# Limits and scaling of recombination through a uniform continuum of interface states

## Model and closed form

A semiconductor–oxide interface carries $D$ states per unit area and energy, constant across the gap $E_g$. The states are independent one-electron levels in steady state. Electrons and holes share an energy-independent capture cross-section $s$ and a thermal velocity $v$. The carriers are nondegenerate, and $n$ and $p$ are their **volume** densities at the surface. With effective densities of states $N_c$ and $N_v$, the intrinsic density is $n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}$.

Measure the level energy from the intrinsic level, $x=(E-E_i)/kT$. The Shockley–Read–Hall law gives the net recombination rate per area, negative for generation:

$$U=vsD\,kT\int_{-x_v}^{x_c}\frac{np-n_i^2}{n+p+2n_i\cosh x}\,dx,\qquad x_{c,v}=\ln\frac{N_{c,v}}{n_i}.$$

We send both limits to infinity and bound the error below. Put $z=(n+p)/2n_i=\cosh\theta$. Differentiation verifies

$$\int_0^X\frac{dx}{\cosh\theta+\cosh x}=\frac{1}{\sinh\theta}\ln\frac{\cosh[(X+\theta)/2]}{\cosh[(X-\theta)/2]},$$

which tends to $\theta/\sinh\theta$ as $X\to\infty$. Hence

$$U=2kT\,vsD\,(np-n_i^2)\,\frac{\operatorname{arccosh}[(n+p)/2n_i]}{\sqrt{(n+p)^2-4n_i^2}}.\tag{1}$$

The numbers below belong to a model of GeO₂ on Ge at 250 K. It takes two compiled 300 K values for Ge, assumed independent of temperature: $E_g=$ 0.66 eV (Wing 2021) and the static dielectric constant $\varepsilon_r=$ 16.2 (Ioffe Institute). We further assume $N_c=$ 10¹⁹ cm⁻³, $N_v=$ 5 × 10¹⁸ cm⁻³, $v=$ 10⁷ cm/s, $s=$ 10⁻¹⁵ cm² and $D=$ 10¹¹ cm⁻² eV⁻¹. Then $n_i=$ 1.57 × 10¹² cm⁻³.

## Dimensional analysis

With the band edges removed, $U/vn_i$ depends on four dimensionless groups: $sDkT$, $sn_i^{2/3}$, $n/n_i$ and $p/n_i$. At fixed $n$ and $p$, independence of the levels makes $U$ linear in $D$. Rescaling $s$ multiplies all capture and emission rates equally and leaves the occupancies unchanged, so $U$ is linear in $s$ too. The second group therefore drops out, and (1) becomes

$$U=S_0\,n_i\,(w-1)\,F(z),\qquad S_0=vsD\,kT,\qquad w=\frac{np}{n_i^2},$$

$$F(z)=\int_0^\infty\frac{dx}{z+\cosh x}=\frac{\operatorname{arccosh}z}{\sqrt{z^2-1}}.\tag{2}$$

The parameters $v$, $s$ and $D$ set the velocity scale, here $S_0=$ 21.5 cm/s, and produce no crossover. The regimes are set by $z$ and $w$, with $w\le z^2$ because $(n-p)^2\ge0$.

## Small and large carrier density

The integral in (2) decreases monotonically with $z$ and is analytic for $z>-1$. For $z<1$ it continues to $\arccos z/\sqrt{1-z^2}$. Expanding numerator and denominator, with $\operatorname{arccosh}z=\ln2z-1/4z^2+\dots$ at large $z$, gives

$$F\simeq\begin{cases}\dfrac{\pi}{2}-z+\dfrac{\pi}{4}z^2, & z\ll1,\\ 1-\dfrac{z-1}{3}, & |z-1|\ll1,\\ \dfrac1z\left[\ln2z+\dfrac{2\ln2z-1}{4z^2}\right], & z\gg1.\end{cases}\tag{3}$$

We define the crossover by $F=F(0)/2$, which gives $z=$ 1.86.

For $z\ll1$ the bound on $w$ makes it second order, and the surface generates carriers at the rate

$$-U=\frac{\pi}{2}S_0n_i\left(1-\frac{2z}{\pi}+\dots\right).$$

The limiting generation velocity $-U/n_i$ is 33.8 cm/s.

The integrand of (2) falls to half its central value at $\cosh x=z+2$, so the active levels span a width $2kT\operatorname{arccosh}(z+2)$. This is 56.7 meV at $z=0$ and grows as $2kT\ln2z$ at large $z$. The logarithm in (3) thus measures the width of a plateau of height $1/z$.

## Distance to the band edges

Since $1/(z+\cosh x)=2e^{-x}/(1+2ze^{-x}+e^{-2x})$, the tail beyond $X$ is smaller than $2e^{-X}$. For $e^{-X}\ll1$ and $ze^{-X}\ll1$ it equals $2e^{-X}(1-ze^{-X}+\dots)$. The fraction $\delta$ of (1) contributed by levels outside the gap therefore obeys

$$\delta<\delta_{\max}=\frac{n_i/N_c+n_i/N_v}{F(z)}\;\xrightarrow{\,z\gg1\,}\;\frac{(n+p)(1/N_c+1/N_v)}{2\ln[(n+p)/n_i]}.\tag{4}$$

The plateau reaches a band edge when $n+p$ approaches the smaller of $N_c$ and $N_v$. If these two are of the same order, nondegeneracy keeps the surface below that crossover.

## Doping and injection at flat bands

Take fully ionised acceptors of density $N_A$ and an excess pair density $\Delta$, so that the neutral bulk holds $n_b=n_0+\Delta$ and $p_b=p_0+\Delta$, with $n_0p_0=n_i^2$ and $p_0-n_0=N_A$. Define the recombination velocity $S=U/\Delta$. At flat bands $n=n_b$ and $p=p_b$, so

$$S=S_0\,\frac{n_0+p_0+\Delta}{n_i}\,F\!\left(\frac{n_0+p_0+2\Delta}{2n_i}\right).$$

As $\Delta\to0$ this becomes $2S_0\theta_0\coth\theta_0$, where $\sinh\theta_0=N_A/2n_i$. With $L=\ln(N_A/n_i)$,

$$\frac{S}{2S_0}\simeq\begin{cases}1+\dfrac{N_A^2}{12n_i^2}, & N_A\ll2n_i,\\ L+(2L+1)\dfrac{n_i^2}{N_A^2}, & N_A\gg2n_i.\end{cases}$$

For $N_A=$ 10¹⁵ cm⁻³, $L=$ 6.45 and the low-injection velocity is 278 cm/s.

For $N_A\gg n_i$ and any injection, put $y=\Delta/N_A$ and $r=1+2y$. The leading large-$z$ term of (3) gives

$$\frac{S}{S_0}=\left(1+\frac1r\right)(L+\ln r)\simeq\begin{cases}2L-2(L-2)y, & y\ll1,\\ \ln\dfrac{2\Delta}{n_i}+\dfrac{1+\ln(2\Delta/n_i)}{2y}, & y\gg1.\end{cases}$$

The prefactor falls from 2 to 1, passing the midpoint at $\Delta=N_A/2$, while the plateau widens. The derivative with respect to $r$ is $(r+1-L-\ln r)/r^2$. For $L>2$ there is consequently a minimum, at

$$r-\ln r=L-1,\qquad S_{\min}=S_0\frac{(r+1)^2}{r}.$$

In the model it lies at $\Delta=$ 3.23 × 10¹⁵ cm⁻³, with $S_{\min}=$ 207 cm/s.

## Band bending

Let $\psi$ be the surface potential relative to the neutral bulk, positive for downward bending, and $\phi=q\psi/kT$ with $q$ the elementary charge. Assume flat quasi-Fermi levels across the space-charge layer. Then $n=n_be^{\phi}$ and $p=p_be^{-\phi}$, so $w$ stays fixed and

$$z=\sqrt w\cosh\eta,\qquad \eta=\phi-\tfrac12\ln(p_b/n_b).$$

For $w>1$ the rate peaks at $\eta=0$, where $n=p$. For $w\gg1$, with $\Lambda=\ln(2\sqrt w)$,

$$\frac{U}{U_{\max}}=\frac{1+\Lambda^{-1}\ln\cosh\eta}{\cosh\eta}\simeq\begin{cases}1-\tfrac12(1-\Lambda^{-1})\eta^2, & |\eta|\ll1,\\ 2e^{-|\eta|}\left[1+\dfrac{|\eta|-\ln2}{\Lambda}\right], & |\eta|\gg1.\end{cases}$$

At $\Delta=$ 10¹³ cm⁻³ the peak lies at $\psi=$ 49.7 mV, and the rate is halved 32.3 mV to either side.

## Oxide charge

Let $qN_Q$ be the net charge per area of oxide and interface states together, screened entirely by the semiconductor of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Integrating Poisson's equation once, with charge density $q(p_be^{-\phi}-n_be^{\phi}-N_A)$, and applying Gauss's law gives

$$n_Q\equiv\frac{q^2N_Q^2}{2\varepsilon kT}=n+p-n_b-p_b+N_A\phi.\tag{5}$$

The crossover $n_Q=n_b+p_b$ defines $N_*=\sqrt{2\varepsilon kT(n_b+p_b)}/q$, here 1.98 × 10¹⁰ cm⁻².

For $|N_Q|\ll N_*$, expansion of (5) to second order yields $\phi\simeq\sqrt2\,N_Q/N_*$. If the flat-band value $z_b$ of $z$ is large and $|\phi|\ll N_A/(n_b+p_b)$, the relative change of the rate is

$$\frac{U-U_{\rm flat}}{U_{\rm flat}}\simeq\left(1-\frac{1}{\ln2z_b}\right)\frac{N_A}{n_b+p_b}\,\phi,$$

so within this range a positive charge increases recombination on the p-type surface.

For $n_Q\gg n_b+p_b+N_A|\phi|$, equation (5) gives $n+p\simeq n_Q$, with relative correction $(n_b+p_b-N_A\phi)/n_Q$. For either sign of charge,

$$U\simeq2S_0\,(np-n_i^2)\,\frac{\ln(n_Q/n_i)}{n_Q}.\tag{6}$$

Apart from the logarithm, the rate scales as $D/N_Q^2$.

The plot below shows $S=U/\Delta$ from (2) and (5) for both signs of charge, at $T=$ 250 K, $N_A=$ 10¹⁵ cm⁻³ and $\Delta=$ 10¹³ cm⁻³. Negative charge lowers $S$ monotonically from its flat-band value of 276 cm/s, whereas positive charge first raises it to 1050 cm/s, where $n=p$. For $|N_Q|\gg N_*$ both branches approach the limiting form (6).

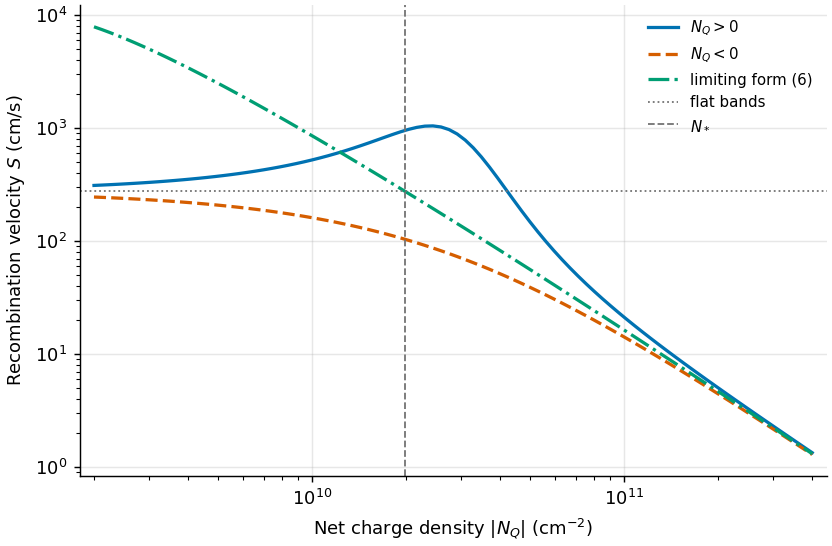

## Temperature

Assume $v\propto T^{1/2}$ and $N_{c,v}\propto T^{3/2}$, with $s$, $D$ and $E_g$ constant. The limiting generation rate then varies as $T^3e^{-E_g/2kT}$, with activation energy

$$kT^2\,\frac{d\ln|U|}{dT}=\frac{E_g}{2}+3kT,$$

here 0.395 eV. The low-injection flat-band velocity $2S_0L$ obeys

$$\frac{d\ln S}{d\ln T}=\frac32-\frac{3/2+E_g/2kT}{L},$$

which is −1.11 in the model. This slope changes sign at $L=1+E_g/3kT$, that is, at $N_A=$ 1.16 × 10¹⁷ cm⁻³. At the chosen doping, the crossover $N_A=2n_i$ is reached at 377 K.

## The regimes compared

The table evaluates (2) and (4) at 250 K. The last three rows share $N_A=$ 10¹⁵ cm⁻³ and $\Delta=$ 10¹³ cm⁻³. The last row uses the solution of (5) for an assumed $N_Q=$ -2 × 10¹¹ cm⁻².

| Surface | $z$ | $U$ (cm⁻² s⁻¹) | $S$ (cm/s) | $\delta_{\max}$ |
|---|---|---|---|---|
| Emptied, $n=p=0$ | 0 | −5.33 × 10¹³ | – | 3.0 × 10⁻⁷ |
| Peak, $n=p$ | 63.9 | 1.05 × 10¹⁶ | 1050 | 6.2 × 10⁻⁶ |
| Flat bands | 324 | 2.76 × 10¹⁵ | 276 | 2.4 × 10⁻⁵ |
| Accumulated | 3.48 × 10⁴ | 4.43 × 10¹³ | 4.43 | 0.0015 |

The band-edge error is below one percent in every row. For the accumulated surface the limiting form (6) gives $S=$ 4.66 cm/s. The charge lowers the rate by a factor of 62.3 from its flat-band value; the same reduction at flat bands requires $D=$ 1.61 × 10⁹ cm⁻² eV⁻¹.